Band-bending selectivity between n-type and p-type regions: the sign of the hole barrier

Result

An illuminated n-type layer lies on a p-type layer of the same semiconductor, and both dissolve by consuming holes. The n-type surface etches at the light-limited hole flux ηΦ. At the uncovered p-type surface the holes stay in equilibrium with the bulk under a downward band bending V_b. The ratio of the n-type to the p-type etch rate is then

S = ηΦ exp(qV_b/kT)/(k_h N_A).   (1)

Here Φ is the incident photon flux, η the number of holes delivered to the n-type surface per incident photon, k_h the hole-transfer velocity, N_A the ionised acceptor density, q the positive elementary charge and kT the thermal energy. Giving the barrier the sign that attracts holes leads to a wrong ratio, smaller than (1) by the factor exp(2qV_b/kT).

Premises and conventions

Equation (1) holds under four premises.

(a) All dissolution is driven by holes, and a formula unit consumes the same number of holes on both surfaces. The rate ratio is therefore the ratio of the consumed hole fluxes, S = J_n/J_p.

(b) Every hole delivered to the n-type surface is consumed, so J_n = ηΦ.

(c) Transfer at the p-type surface is first order in the surface hole density p_s, so J_p = k_h p_s.

(d) The p-type region is planar, uniformly doped and thick enough to have a neutral bulk with hole density N_A. Its holes are non-degenerate, and neither light nor transfer disturbs their equilibrium with that bulk. Its space charge consists of holes and ionised acceptors. V_b is the bending present during illuminated etching.

The depth x runs from the p-type surface, x = 0, into the solid. The electrostatic potential ψ(x) is zero in the bulk, and the field is F = −dψ/dx. Band edges are electron energies, so the valence-band edge is

E_v(x) = E_v(∞) − qψ(x).   (2)

Downward bending by V_b > 0 means that E_v(0) lies qV_b below its bulk value, that is, ψ(0) = +V_b.

With hole density p, mobility μ and the Einstein relation D = μkT/q, the hole flux along +x is

j = μpF − D dp/dx,   (3)

and the equilibrium in (d) means j = 0. With permittivity ε, Poisson's equation reads

ε d²ψ/dx² = −q(p − N_A).   (4)

The abbreviations are u = qψ/kT, u_b = qV_b/kT, the Debye length L = √(εkT/(q²N_A)) and the flat-band ratio S₀ = ηΦ/(k_h N_A).

The model stack

The example is n-InP over p-InP in HCl at 300 K. The light has a flux of 10¹⁷ cm⁻² s⁻¹ and a photon energy of 2.0 eV, above the band gap of 1.35 eV (compiled value, Wing 2021). The static dielectric constant is 12.34 (compiled value, Rakita 2019).

The assumed parameters are η = 0.5, k_h = 10 cm/s, N_A = 10¹⁸ cm⁻³ and V_b = 0.30 V. All rates and ratios below belong to this model. It has u_b = 11.6, L = 4.20 nm, J_n = 5.00 × 10¹⁶ cm⁻² s⁻¹ and S₀ = 0.00500.

The wrong attempt

The following four lines are wrong, and so is the conclusion drawn from them.

The valence-band edge falls towards the surface, and the attempt takes this fall as the potential energy U of a hole:

U(x) = E_v(x) − E_v(∞) = −qψ(x).   (W1, wrong)

The Boltzmann factor then gathers holes at the surface:

p(x) = N_A exp(−U/kT) = N_A exp(+u).   (W2, wrong)

Premise (c) turns this into the flux

J_p = k_h N_A exp(+u_b),   (W3, wrong)

and division of J_n by this flux gives

S_wrong = S₀ exp(−u_b).   (W4, wrong)

For the model stack the attempt finds p_s = 1.10 × 10²³ cm⁻³ and S_wrong = 4.56 × 10⁻⁸. It concludes, wrongly, that the p-type layer dissolves 2.19 × 10⁷ times as fast as the n-type layer and cannot stop the etch.

The symptom

The hole profile (W2) cannot produce the band bending from which it was calculated. It has p > N_A wherever ψ > 0, so its space charge is positive, whereas a potential that falls from +V_b to a field-free bulk requires a net negative charge.

To prove the contradiction, insert (W2) into (4):

L² d²u/dx² = 1 − exp(u).

Multiply by du/dx and integrate from the bulk, where u and du/dx vanish:

(L du/dx)² = 2[1 + u − exp(u)].   (5)

Since exp(u) > 1 + u for every u ≠ 0, the right side is negative. At the model surface it equals −2.19 × 10⁵. The square of a real field cannot be negative, so no such potential profile exists.

The flux gives a second sign of trouble. For (W2), dp/dx = −qFp/kT, and (3) becomes j = 2μpF. Drift and diffusion add instead of cancelling, which contradicts the equilibrium in (d).

A check at flat bands misses the slip, because (1) and (W4) both give S₀ at V_b = 0.

The faulty line

The fault is in (W1); the later lines follow correctly from it. E_v is the energy of an electron, and a hole is a missing electron. Removing an electron from a lower level leaves the crystal with a higher energy. The potential energy of a hole is therefore

U(x) = −[E_v(x) − E_v(∞)] = +qψ(x),   (6)

which is the energy of a charge +q in the potential ψ. Downward bending is a barrier of height qV_b for holes that approach the surface.

The mended derivation

The hole profile follows from (3) without reading a sign from the band edge. Setting j = 0 gives

d(ln p)/dx = qF/kT = −du/dx.

Integration from the bulk, where p = N_A and u = 0, yields

p(x) = N_A exp(−u),   (7)

in agreement with the Boltzmann factor of (6). At the surface p_s = N_A exp(−u_b), so premise (c) gives

J_p = k_h N_A exp(−u_b).   (8)

By premises (a) and (b),

S = ηΦ/[k_h N_A exp(−u_b)] = S₀ exp(u_b),

which is (1).

The mended profile passes the test that (W2) failed. Inserting (7) into (4) gives L² d²u/dx² = 1 − exp(−u), with the first integral

(L du/dx)² = 2[u − 1 + exp(−u)].   (9)

The right side is positive for every u > 0, so u falls monotonically from u_b towards zero. The surface field is

F_s = (kT/(qL)) √(2[u_b − 1 + exp(−u_b)]).

It points into the solid and pushes holes away from the surface. By Gauss's law the space charge per unit area is −εF_s, negative as required.

In the model F_s = 2.84 × 10⁵ V/cm, and the space charge amounts to 1.93 × 10¹² uncompensated acceptors per cm². The surface hole density is 9.12 × 10¹² cm⁻³, the flux is J_p = 9.12 × 10¹³ cm⁻² s⁻¹, and the selectivity is S = 548.

The size of the error

Dividing (1) by (W4) gives

S/S_wrong = exp(2qV_b/kT).   (10)

This factor is independent of η, Φ, k_h and N_A. At V_b = 0.30 V it is 1.20 × 10¹⁰, or 10.1 decades. With the other parameters fixed, four assumed bendings give:

V_b = 0.10 V: S = 0.239, S_wrong = 1.04 × 10⁻⁴, error factor 2290
V_b = 0.20 V: S = 11.5, S_wrong = 2.18 × 10⁻⁶, error factor 5.24 × 10⁶
V_b = 0.30 V: S = 548, S_wrong = 4.56 × 10⁻⁸, error factor 1.20 × 10¹⁰
V_b = 0.40 V: S = 2.62 × 10⁴, S_wrong = 9.53 × 10⁻¹⁰, error factor 2.75 × 10¹³

The slip also reverses the trend. Each further (kT/q) ln 10 = 59.5 mV of downward bending multiplies S by ten and divides S_wrong by ten, so no adjustment of k_h can reconcile the two over a range of V_b.

Solving (1) for the bending gives

V_b = (kT/q) ln(S/S₀).   (11)

The two model layers etch equally fast at V_b = 0.137 V, and a selectivity of 100 needs a downward bending of 0.256 V. Equation (W4) would call for an upward bending of the same size.

The mended ratio (1) and the wrong ratio (W4) are compared in the plot as functions of V_b, with T = 300 K and S₀ = 0.00500 held fixed. Both start from S₀ at flat bands and run with opposite slopes on the logarithmic axis, so the gap between them is the factor exp(2qV_b/kT) of (10). The mended ratio crosses the line of equal rates at 0.137 V and reaches 100 at 0.256 V, whereas the wrong ratio stays below one for every downward bending.

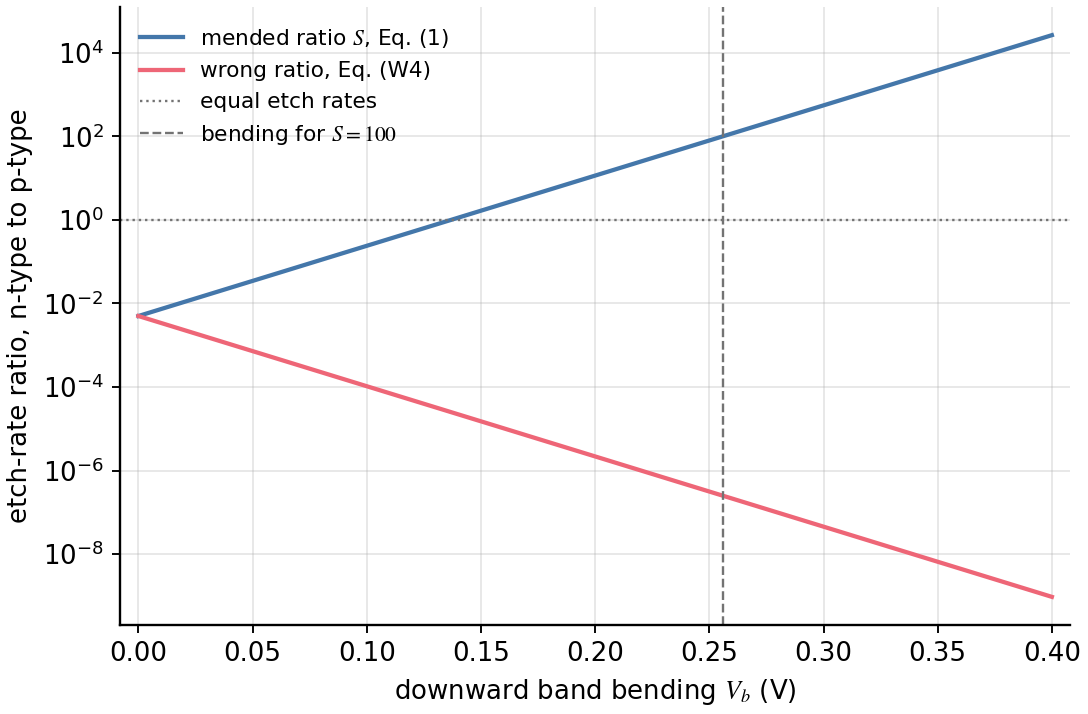

Finally, let the etch continue after the p-type layer is uncovered, for the time in which an n-type surface would lose 300 nm. The p-type layer loses this depth divided by the selectivity. At V_b = 0.30 V the wrong ratio predicts a loss of 6.58 m. The mended ratio gives a mean loss of 0.547 nm, so in the model the p-type layer acts as an etch stop.